## Constant activity coefficients in the recovery limit

**Setting.** Reverse osmosis of reclaimed etch rinse water; the scaling salt is CaF₂.

**Premises**
- Recovery $Y$ = permeate flow / feed flow; volumes add; temperature is constant.
- All ions are fully rejected, so the outlet retentate is concentrated by $1/(1-Y)$.
- The polarisation factor $P$ (concentration at the membrane / in the bulk retentate) is the same for every ion.
- All fluoride is free F⁻; there are no ion pairs.
- The feed is undersaturated: $\mathrm{IAP}<K_{sp}$.

### Where the assumption enters

The salt has $a$ cations of charge number $z_+$ and $b$ anions of charge number $-z_-$; $\nu=a+b$. At the membrane every concentration is $X=P/(1-Y)$ times its feed value. Saturation there requires

$$\mathrm{IAP}\,X^{\nu}\left(\frac{\gamma_\pm}{\gamma_{\pm,f}}\right)^{\nu}=K_{sp},$$

where $\gamma_\pm$ is the mean activity coefficient at the membrane and $f$ marks the feed. Setting the ratio of coefficients to 1 gives

$$X_0=\left(\frac{K_{sp}}{\mathrm{IAP}}\right)^{1/\nu},\qquad Y_0=1-\frac{P}{X_0}.$$

### First correction

Drop that step. Use the Debye–Hückel limiting law (point ions in a dielectric continuum, linearised potential):

$$\ln\gamma_i=-\tfrac12 z_i^2\,l_B\,\kappa,\quad l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT},\quad \kappa^2=8\pi l_B N_A I,\quad I=\tfrac12\sum_i c_i z_i^2 .$$

- The sum in $I$ runs over all ions, so $I=XI_f$ and $\kappa=\kappa_f\sqrt X$.
- Neutrality of the salt, $az_+=bz_-$, gives $az_+^2+bz_-^2=\nu z_+z_-$. Hence $\ln\gamma_\pm=-\tfrac12z_+z_-l_B\kappa$.

With $g=\tfrac12 z_+z_-\,l_B\kappa_f$, the saturation condition becomes

$$\ln X=\ln X_0+g\left(\sqrt X-1\right).$$

Put $X=X_0(1+\delta)$. To first order in $g$, $\delta=g(\sqrt{X_0}-1)$, so

$$\boxed{Y\approx Y_0+(1-Y_0)\,g\left(\sqrt{X_0}-1\right)}$$

Since $X_0>1$, the correction is positive: the coefficients fall as the retentate concentrates, and saturation comes later.

### Size for CaF₂

Here $\nu=3$ and $z_+z_-=2$.

**Feed** at 298.15 K, in mol/m³: Ca²⁺ 0.01, F⁻ 0.1, Cl⁻ 0.4, and Na⁺ 0.48 for neutrality.

**Assumed model parameters:** $K_{sp}$ = 4 × 10⁻¹¹ (activities relative to 1 mol/L), $\varepsilon_r$ = 78.5, $P$ = 1.15.

**Steps**
1. $I_f$ = 0.510 mol/m³, $l_B$ = 0.714 nm, $1/\kappa_f$ = 13.5 nm, so $g$ = 0.0530.
2. $\mathrm{IAP}=c_{Ca}c_F^2\,e^{-3g}/(c^\circ)^3$ = 8.53 × 10⁻¹⁴, with $c^\circ$ = 1 mol/L.
3. $X_0$ = 7.77.

| Treatment | Maximum recovery |
|---|---|
| Constant coefficients | 0.8520 |
| First correction | 0.8660 |
| Numerical solution for $X$, branch starting at $X_0$ for $g=0$ | 0.8664 |

The first correction raises the recovery limit by 1.40 percentage points. It lowers the minimum reject flow, $1-Y$, by 9.47 %. It supplies 97.2 % of the shift found by the numerical solution.

Saturation comes at a higher recovery when the coefficients follow the limiting law than when they keep their feed values, and the first correction lies almost exactly at the later crossing. The curves give the ion activity product at the membrane, divided by $K_{sp}$, against the recovery $Y$, with the feed composition, the temperature and $P$ = 1.15 held fixed.

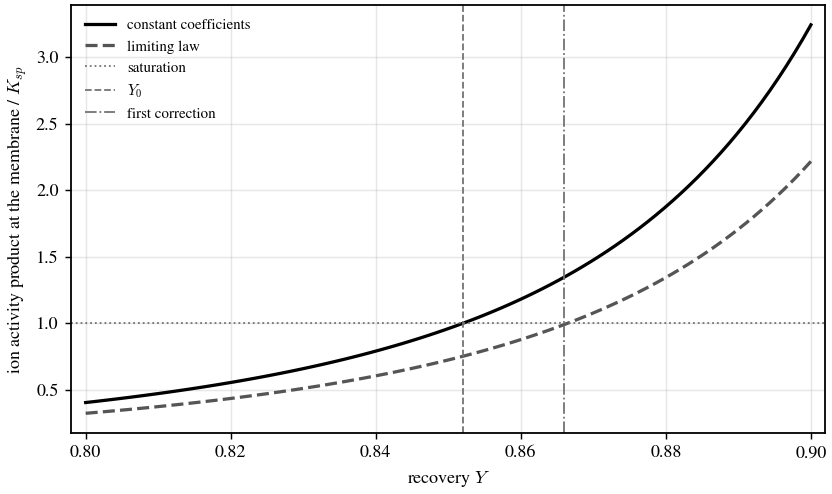

In this model, holding the coefficients constant therefore understates the permitted recovery. At fixed IAP, $K_{sp}$ and $P$, the first correction grows as $\sqrt{I_f}$, so the background Na⁺ and Cl⁻ contribute to it although neither enters the CaF₂ ion product.